Mean switching energy of conventional and monotonic capacitor arrays

A column converter of an image sensor finds its N-bit code by successive approximation. Two capacitor arrays, called p and n, receive the two halves of the differential pixel signal. Switching their bottom plates between a reference V and ground moves the top-plate voltages, and a comparator reads the sign of their difference. This guide derives the mean energy that the reference supplies during one conversion, for two switching schemes. At each "Predict" line, stop and write down your own answer before reading on.

1. Premises and conventions

a) The reference voltage V is constant. Capacitors and switches are ideal, the top plates have no stray capacitance, and the comparator draws no charge.

b) During conversion the top plates float. All switches of one step change together, and the array settles completely before the next comparison.

c) Energy counts as positive when the reference delivers it. Charge moved during sampling and reset is not counted, nor is the energy of the comparator and the logic.

d) The differential input V_id = V_p − V_n lies between −V and V. All 2^N codes are equally probable.

e) The unit capacitance is C. The total capacitance of one side is T, which may differ between the schemes.

Each code corresponds to one sequence of N comparator decisions. By premise d every sequence therefore has probability 2^(−N). Hence each decision is a fair coin toss, independent of the others.

2. The energy of one switching step

Take one side of the array. Before a step, capacitance H is connected to V; after it, capacitance H′ is. Let G be the capacitance that moves from ground to V in this step. Capacitance that moves from V to ground is then G − (H′ − H).

Predict: by how much does the floating top plate move?

The total charge on the top plate is conserved. If its voltage changes by δ, the voltage across a capacitor changes by V − δ when its bottom plate rises, by −V − δ when it falls, and by −δ when it stays. Weighting these changes by capacitance and setting the sum to zero gives

(H′ − H)V − Tδ = 0, so δ = V(H′ − H)/T.

Now count the charge delivered by the reference. It flows into those bottom plates that are connected to V after the step. Newly connected plates take G(V − δ). Plates that were already connected take −(H′ − G)δ. The sum is

Q = GV − H′δ.

Since V is constant, the energy is E = VQ:

E = V² [G − H′(H′ − H)/T].   (1)

Plates that leave V pass their charge to ground, which is at zero potential, so they add no term of their own. They do influence E through H′ − H.

Predict: can the reference deliver energy in a step that connects no new capacitor to it?

Yes. Put G = 0 and H′ < H in (1). The top plate falls, the voltage across the capacitors still connected to V grows, and the reference supplies the extra charge. The monotonic scheme draws its energy in this way.

3. The conventional scheme: layout and first step

Each side has binary-weighted capacitors 2^(N−i)C, for i = 1 to N, and one extra unit C. The total is T = 2^N C, and the capacitor of bit i, counted from the most significant, is T/2^i.

During sampling all bottom plates of side p are at V_p and those of side n at V_n, while the top plates are held at a common voltage V_cm. The top plates are then released. At each trial a fraction x of side p is connected to V and the rest to ground. Side n takes the complement: a fraction 1 − x is connected to V.

Charge conservation on side p reads

xTV − Tv_p = T(V_p − V_cm), so v_p = V_cm − V_p + xV.

In the same way v_n = V_cm − V_n + (1 − x)V. The comparator therefore sees

v_p − v_n = (2x − 1)V − V_id.

If this is negative, the input lies above the trial level and the bit is kept. If it is positive, the bit is returned to zero. The first trial has x = 1/2.

Predict: does the energy of the first step depend on the sampled input?

Before the step, every capacitor of side p carries the voltage V_p − V_cm from bottom to top. After it, the half connected to V carries V − v_p = V/2 + V_p − V_cm. The difference is V/2, and the input has cancelled. The reference delivers the charge (T/2)(V/2) to side p. Side n also has half its capacitance connected to V, so the same calculation applies. Together,

E_1 = 2 · TV²/4 = TV²/2.   (2)

4. The conventional scheme: later steps

Consider step i, with i from 2 to N, and write a = 2^(−i). The capacitor now being tried is aT; the one just decided is 2aT. Let x be the new trial level, reached after this step.

Upward step. The previous bit is kept and the new one is set.

Side p: G = aT, H′ = xT, H′ − H = aT. Equation (1) gives TV²(a − xa) = TV² a(1 − x).

Side n: G = 0, H′ = (1 − x)T, H′ − H = −aT. Equation (1) gives TV² a(1 − x).

The two sides draw equal energies, and their sum is

E_up = 2a(1 − x)TV².   (3)

Predict: in a downward step the previous bit is cleared while the new one is set. Will the same expression hold?

Side p connects aT and disconnects 2aT, so G = aT and H′ − H = −aT. The energy is TV²(a + xa) = TV² a(1 + x).

Side n does the opposite. It connects 2aT and disconnects aT, so G = 2aT and H′ − H = aT, with H′ = (1 − x)T. The energy is TV²[2a − (1 − x)a] = TV² a(1 + x).

The sum is

E_down = 2a(1 + x)TV².   (4)

Because x is positive, every downward step costs more than every upward step with the same i. The extra energy comes from undoing a trial that turned out too high.

5. The conventional mean

To average (3) and (4), the mean trial level after each kind of step is needed.

Let y be the trial level of step i − 1. Its possible values are the odd multiples of 2^(−(i−1)) between 0 and 1. They are equally probable and lie symmetrically about 1/2, so the mean of y is 1/2. The next decision is a fair toss independent of y. An upward step leads to x = y + a, a downward one to x = y − a.

Predict: what are the two conditional means of x?

They are 1/2 + a after an upward step and 1/2 − a after a downward one. Each direction has probability 1/2, so

⟨E_i⟩ = 2aTV² · (1/2) · [(1 − 1/2 − a) + (1 + 1/2 − a)]
= 2a(1 − a)TV².

Putting back a = 2^(−i),

⟨E_i⟩ = 2 · 2^(−i) · (1 − 2^(−i)) TV².   (5)

For i = 1 this expression equals TV²/2, which agrees with (2). One formula therefore covers all N steps. After comparison N the code is known, and no further switching is counted.

The two geometric sums, taken from i = 1 to N, are

Σ 2^(−i) = 1 − 2^(−N),
Σ 4^(−i) = (1 − 4^(−N))/3.

With T = 2^N C, the mean conversion energy is

E_conv = 2^(N+1) CV² [1 − 2^(−N) − (1 − 4^(−N))/3]
= 2^(N+1) CV² [2/3 − 2^(−N) + 4^(−N)/3].

Multiplying out,

E_conv = [(4/3) · 2^N − 2 + (2/3) · 2^(−N)] CV².   (6)

A short check: for N = 1 the bracket is 8/3 − 2 + 1/3 = 1. Equation (2) with T/2 = C also gives CV².

6. The monotonic scheme: layout

Now the input is sampled directly on the top plates, V_p on one side and V_n on the other, while all bottom plates are at V. The top plates are released, and the first comparison takes place before any capacitor is switched.

After comparison i, the side with the higher top-plate voltage switches its capacitor C_i from V to ground. The other side does nothing. No bottom plate returns to V during the conversion.

Predict: how many switched capacitors does each side need for N decisions?

It needs N − 1, because the first decision is made without switching and nothing has to be switched after the last. Each side has C_i = 2^(N−1−i)C for i = 1 to N − 1, plus one extra unit C. The total is

T = 2^(N−1) C, with C_i = T/2^i.

This is half the total of the conventional side.

Do the decisions still form a binary search over the same input range? By the formula for δ, switching C_i lowers its top plate by V/2^i. The magnitude of the differential voltage starts below V. Subtracting V/2 from the higher side leaves a difference between −V/2 and V/2. Repeating the argument, the difference after i switchings lies between −V/2^i and V/2^i, and the next comparison divides that interval in half. The N decisions thus divide the input range into 2^N equal intervals of width V/2^(N−1). The conventional search produces the same intervals, since its thresholds are (2x − 1)V. Both schemes therefore have the same range and resolution.

7. The monotonic mean

In step i only one side switches. It has G = 0 and H′ − H = −C_i. Equation (1) becomes

E_i = V² C_i H′/T.   (7)

Here H′ is the capacitance of the switching side that remains connected to V.

Predict: as the conversion proceeds, more and more capacitors are grounded. Does the mean of H′ decrease from step to step?

Work it out. The capacitor C_i has just left V. Each earlier capacitor C_j, with j < i, was grounded on this side with probability 1/2 and on the other side with probability 1/2. This remains true once the identity of the switching side is known, because the decisions are independent. Therefore

⟨H′⟩ = T − C_i − (1/2) Σ C_j, summed over j from 1 to i − 1.

The sum is T(1 − 2^(−(i−1))), and half of it is T(1/2 − 2^(−i)). Hence

⟨H′⟩ = T[1 − 2^(−i) − 1/2 + 2^(−i)] = T/2.

The mean does not decrease: it is T/2 at every step. The capacitor being switched becomes smaller by just the amount that compensates for the capacitors grounded earlier.

With (7), the mean energy of step i is

⟨E_i⟩ = C_i V²/2 = 2^(N−2−i) CV².   (8)

Summing over the N − 1 switchings,

E_mono = 2^(N−2) CV² Σ 2^(−i) = 2^(N−2) [1 − 2^(−(N−1))] CV²,

and therefore

E_mono = [2^(N−2) − 1/2] CV².   (9)

For N = 1 this is zero, as it must be when no capacitor is switched.

8. The saving

Write M = 2^N. Equation (6) can be factored:

E_conv = [(4M² − 6M + 2)/(3M)] CV² = [2(2M − 1)(M − 1)/(3M)] CV².

Equation (9) is E_mono = [(M − 2)/4] CV². Their ratio is

r = E_mono/E_conv = 3M(M − 2)/[8(2M − 1)(M − 1)].   (10)

The unit capacitance and the reference voltage have cancelled, since both schemes use the same C and V.

Predict: what does r approach for large N?

The leading terms give r → 3/16, so the saving 1 − r approaches 13/16. It approaches this value from above. To see this, note that r < 3/16 is equivalent to

2M(M − 2) < (2M − 1)(M − 1),

that is, to −4M < −3M + 1, which holds for every positive M.

The limit also shows where the saving comes from. For large N, (6) tends to (4/3)TV² with the conventional T, and (9) tends to (1/2)TV² with the monotonic T. The smaller array contributes a factor of two. The switching sequence contributes a further factor (4/3)/(1/2) = 8/3. Their product is 16/3, the reciprocal of 3/16.

9. Numerical illustration

Take a 10-bit column converter with unit capacitors of 1 fF and a reference of 1 V. One side has a total capacitance of 1024 fF in the conventional scheme and 512 fF in the monotonic one.

Predict: with these values, what is the energy unit CV²?

It is 1 fJ. Equations (6) and (9) then give, for each conversion in one column,

conventional: E_conv = 1363.3 fJ,
monotonic: E_mono = 255.5 fJ.

The monotonic scheme reduces the mean switching energy drawn from the reference by 81.3 percent.

The mean switching energy per conversion is plotted on a logarithmic scale against the resolution N, for unit capacitors of 1 fF and a reference of 1 V; only whole values of N have a meaning, and the lines merely join them. Both energies rise steeply with N, and the monotonic one is always the lower. Beyond the first few bits the curves run almost parallel, because the ratio r is then close to its limit 3/16.

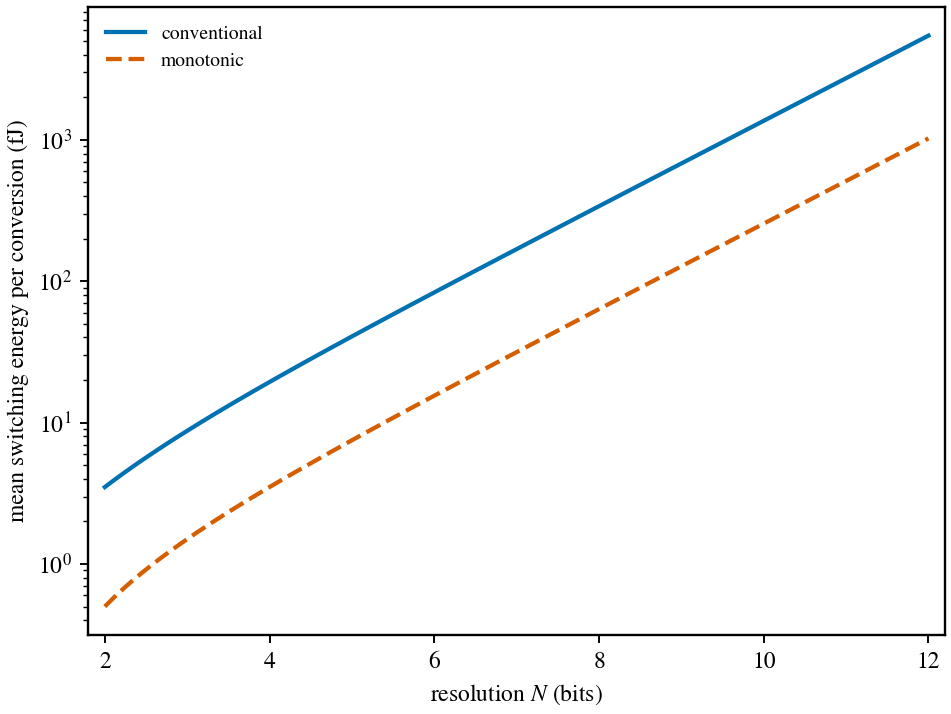

